\paragraph{Comment 1: what is being counted.}
A metal target M of area $A_t$ is sputtered in a gas of molecules X$_2$ and forms the compound MX$_z$. The sputtered material lands on a collector of area $A_c$. The premises are these.
\begin{itemize}
\item The gas is ideal, with molecular mass $m$ and uniform temperature $T$ and pressure $p$ (the partial pressure of X$_2$).
\item Singly charged ions, none of them of species X, strike the target with uniform current density $J$. Each ion removes $Y_m$ metal atoms from bare metal or $Y_c$ formula units MX$_z$ from compound.
\item A molecule striking bare metal is bound with probability $a$, and both its atoms go into compound. A molecule striking compound is not bound.
\item All sputtered material lands uniformly on the collector, which is not itself sputtered. Each arriving metal atom or formula unit covers one surface site.
\item $J$, $a$, $Y_m$, $Y_c$ and $T$ do not depend on $p$.
\end{itemize}
The compound covers a fraction $\theta_t$ of the target and $\theta_c$ of the collector. The supply $Q$ is counted in molecules per unit time, and the pumping speed $S>0$ in volume per unit time. \emph{Hysteresis} means here that some supply $Q$ admits more than one steady pressure.

\paragraph{Comment 2: the flux.}
With number density $p/kT$ and a Maxwellian distribution of the velocity component $v$ towards the wall, the number of molecules striking unit area in unit time is
\begin{equation}
F=\frac{p}{kT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\frac{p}{kT}\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .
\end{equation}

\paragraph{Comment 3: where the factor $2/z$ comes from.}
One bound molecule brings two atoms X, and one site of compound needs $z$ of them, so it converts $2/z$ sites. In the steady state, conversion of bare target sites balances removal of compound sites:
\begin{equation}
\frac{2}{z}\,aF(1-\theta_t)=\frac{J}{e}\,Y_c\,\theta_t
\quad\Longrightarrow\quad
\theta_t=\frac{(2/z)aF}{(2/z)aF+(J/e)Y_c}.
\label{target}
\end{equation}
Sputtering of bare metal does not enter, because it uncovers more bare metal.

\paragraph{Comment 4: the collector needs its own balance.}
Bare collector sites become compound in two ways: by binding gas, and by being covered with a formula unit from the target. Compound sites become bare when a metal atom covers them. Hence
\begin{equation}
(1-\theta_c)\left[\frac{2}{z}aFA_c+\frac{J}{e}Y_c\theta_tA_t\right]
=\theta_c\,\frac{J}{e}Y_m(1-\theta_t)A_t .
\label{collector}
\end{equation}
For a given pressure, \eqref{target} fixes $\theta_t$. Then \eqref{collector} is linear in $\theta_c$, so the pressure determines both coverages.

\paragraph{Comment 5: the supply.}
Every molecule supplied is either bound at one of the two surfaces or pumped away:
\begin{equation}
Q=Q_g+\frac{Sp}{kT},\qquad
Q_g=aF\left[(1-\theta_t)A_t+(1-\theta_c)A_c\right].
\label{supply}
\end{equation}
Since $p$ determines the coverages, $Q$ is a single-valued function of $p$. The question is whether $p$ is a single-valued function of $Q$.

\paragraph{Comment 6: two ratios carry the problem.}
Define
\begin{equation}
x=\frac{(2/z)aF}{(J/e)Y_c}=\frac{p}{p_0},\quad
p_0=\frac{zJY_c}{2ae}\sqrt{2\pi mkT},\quad
r=\frac{Y_m}{Y_c},\quad b=\frac{A_c}{A_t}.
\end{equation}
Equation \eqref{target} becomes $\theta_t=x/(1+x)$. Dividing \eqref{collector} by $(J/e)Y_cA_t$ and multiplying by $1+x$ gives
\begin{equation}
(1-\theta_c)\,u=r\,\theta_c,\qquad u=x(1+b+bx),\qquad \theta_c=\frac{u}{r+u}.
\end{equation}
With $Q_0=zJY_cA_t/(2e)$, the bound gas is $Q_g=Q_0\,g(x)$, where
\begin{equation}
g(x)=\frac{x}{1+x}+\frac{brx}{r+u}=\theta_c\,\frac{r+x}{1+x}.
\label{g}
\end{equation}
The second form follows by taking a common denominator and using $bx(1+x)=u-x$. It also states the conservation of X: the gas bound equals the X buried in a film whose metal arrives at a rate proportional to $(r+x)/(1+x)$ and is compound to the fraction $\theta_c$.

The pumped part scales in the same way:
\begin{equation}
\frac{Q}{Q_0}=g(x)+s\,x,\qquad
s=\frac{Sp_0}{kT\,Q_0}=\frac{S}{aA_t\sqrt{kT/2\pi m}} .
\label{scaled}
\end{equation}

\paragraph{Comment 7: which derivative is meant.}
At frozen coverages, $Q_g$ is proportional to $p$ and its slope $Q_g/p$ is positive. A falling part can therefore come only from the change of the coverages with pressure, and the derivative must be taken along the steady states. From the first form in \eqref{g},
\begin{equation}
-g'(x)=\frac{br\,(bx^2-r)}{\left[r+(1+b)x+bx^2\right]^2}-\frac{1}{(1+x)^2}.
\label{slope}
\end{equation}
This can be positive only for $x>\sqrt{r/b}$.

\paragraph{Comment 8: the case $r\le1$.}
Here $(r+x)/(1+x)$ does not decrease with $x$, while $\theta_c$ increases because $u$ does. By the second form in \eqref{g}, $g$ increases, and so does $Q$. A compound that sputters at least as fast as its metal gives no hysteresis in this model at any pumping speed.

\paragraph{Comment 9: for $r>1$ the falling slope has one maximum.}
Differentiating \eqref{slope} once more and collecting powers gives
\begin{equation}
g''(x)=\frac{2P(x)}{(1+x)^3\left[r+(1+b)x+bx^2\right]^3},\qquad P(x)=\sum_{n=0}^{6}c_nx^n,
\label{second}
\end{equation}
with the coefficients
\begin{equation}
\begin{aligned}
c_6&=b^3(r-1),\\
c_5&=3b^2\left[b(r-1)-1\right],\\
c_4&=3b\left[b^2(r-1)-b(r^2+r+2)-1\right],\\
c_3&=b^3(r-1)-b^2(10r^2+6r+3)-b(r^2+6r+3)-1,\\
c_2&=-12b^2r^2-6br^2-3r(1+b)^2,\\
c_1&=-3r^2(2b^2+2b+1),\\
c_0&=-r^2(b^2+b+r).
\end{aligned}
\end{equation}
For $r>1$, $c_6$ is positive, and $c_2$, $c_1$ and $c_0$ are negative. The three between them cannot alternate in sign. If $c_3\ge0$, division by $b$ gives
\begin{equation}
b^2(r-1)\ge b(10r^2+6r+3)+(r^2+6r+3)+\frac1b>b(r^2+r+2)+1,
\end{equation}
so $c_4>0$. If $c_4\ge0$, division by $b$ gives $b(r-1)\ge r^2+r+2+1/b>1$, so $c_5>0$. The sequence from $c_6$ to $c_0$ thus changes sign once. By Descartes' rule of signs, $P$ has exactly one positive zero $x_*$, and it is simple.

Since $P(0)<0$, the function $-g'$ rises from $-(1+b)$ at $x=0$ up to $x_*$ and falls strictly beyond it. By \eqref{slope} it tends to zero for $x\to\infty$. A function that falls strictly towards zero is positive, so
\begin{equation}
s_c=\max_{x>0}\left[-g'(x)\right]=-g'(x_*)>0 .
\end{equation}

\paragraph{Comment 10: both directions of the criterion, and the equality.}
The slope of \eqref{scaled} is $g'(x)+s$. For $r>1$ there are three cases.

If $s>s_c$, the slope is positive everywhere. $Q$ then increases from zero without bound, and each supply has one steady pressure.

If $s=s_c$, the slope vanishes at the single point $x_*$ and is positive elsewhere. $Q$ still increases strictly, so there is no hysteresis, although $dp/dQ$ diverges at that point.

If $0<s<s_c$, the shape found in Comment 9 gives exactly two solutions $x_1<x_*<x_2$ of $-g'(x)=s$. $Q$ rises up to $x_1$, falls to $x_2$ and rises again. Every supply strictly between $Q(x_2)$ and $Q(x_1)$ has three steady pressures. The low-pressure branch ends at $Q(x_1)$ when the supply is raised, and the high-pressure branch ends at $Q(x_2)$ when it is lowered.

Operation is therefore free of hysteresis if and only if
\begin{equation}
\frac{S}{kT}\ge\max_p\left(-\frac{dQ_g}{dp}\right),
\qquad\text{that is,}\qquad
S\ge S_c=aA_t\sqrt{\frac{kT}{2\pi m}}\;s_c(r,b).
\label{result}
\end{equation}
The critical speed contains neither $J$ nor $z$, and the yields enter through their ratio alone. Doubling $J$ doubles the pressure $p_0x_*$ of the steepest fall and leaves $S_c$ unchanged.

A bound needs no root. Differentiating the second form in \eqref{g} gives
\begin{equation}
-g'=\theta_c\frac{r-1}{(1+x)^2}-\theta_c'\,\frac{r+x}{1+x}<r-1,
\end{equation}
because $\theta_c<1$ and $\theta_c'>0$. Hence $S\ge(r-1)\,aA_t\sqrt{kT/2\pi m}$ is sufficient.

\paragraph{Comment 11: titanium in nitrogen.}
For TiN, $z=1$. The gas is N$_2$ with $m=$ 28.0 amu at $T=$ 300 K. The remaining parameters are assumed and define a model system: $a=$ 0.5, $Y_m=$ 0.5, $Y_c=$ 0.05, $J=$ 100 A m$^{-2}$, $A_t=$ 0.01 m$^2$ and $A_c=$ 0.2 m$^2$.

They give $r=$ 10 and $b=$ 20. The positive zero of $P$ lies at $x_*=$ 1.48, where \eqref{slope} gives $s_c=$ 0.776. With $\sqrt{kT/2\pi m}=$ 119 m s$^{-1}$, equation \eqref{result} yields
\begin{equation}
S_c=\text{0.462}\ \mathrm{m^3\,s^{-1}} .
\end{equation}
The pressure scale is $p_0=$ 1.09 mPa, so the steepest fall of the bound gas lies at 1.61 mPa.

A pump with $S=$ 0.2 m$^3$ s$^{-1}$ is below the critical speed. Its turning points lie at 0.979 mPa and 4.21 mPa. Expressed as $kTQ$, the supplies there are 3.08 and 2.63 mPa m$^3$ s$^{-1}$. Midway between these two supplies the model has three steady pressures: 0.542, 2.02 and 7.40 mPa. Raising the pumping speed to $S_c$ merges the two turning points at $x_*$ and removes the hysteresis.

With $S=$ 0.2 m$^3$ s$^{-1}$ the supply falls over part of the pressure range, whereas with $S=S_c=$ 0.462 m$^3$ s$^{-1}$ it rises throughout. The plot shows $kTQ$ against $p$ for these two pumping speeds, with all other parameters of the model system held fixed. The horizontal line, midway between the supplies at the two turning points, meets the curve for the slower pump at three pressures and the curve for $S_c$ at only one.

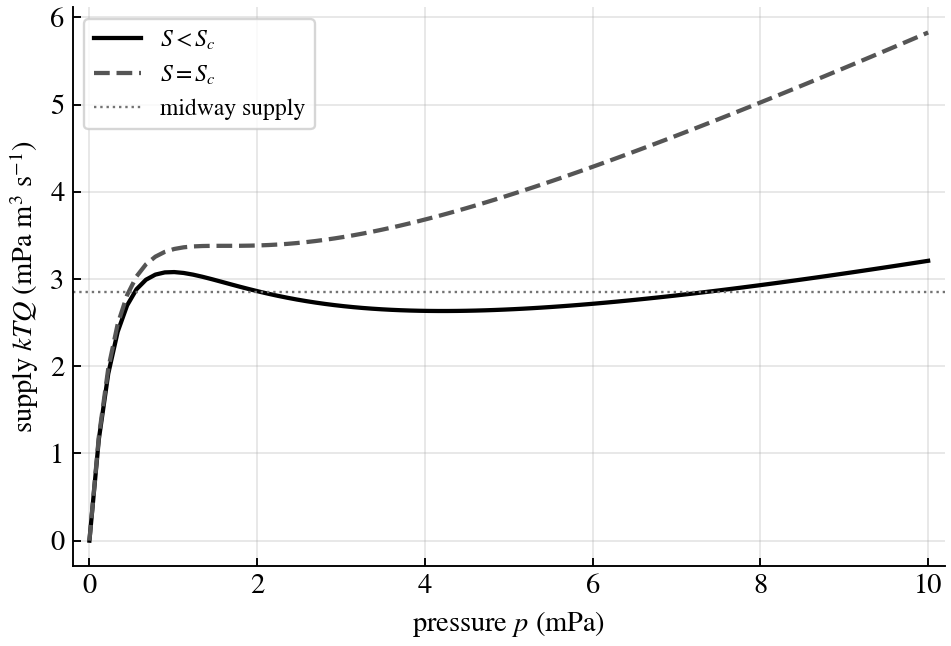

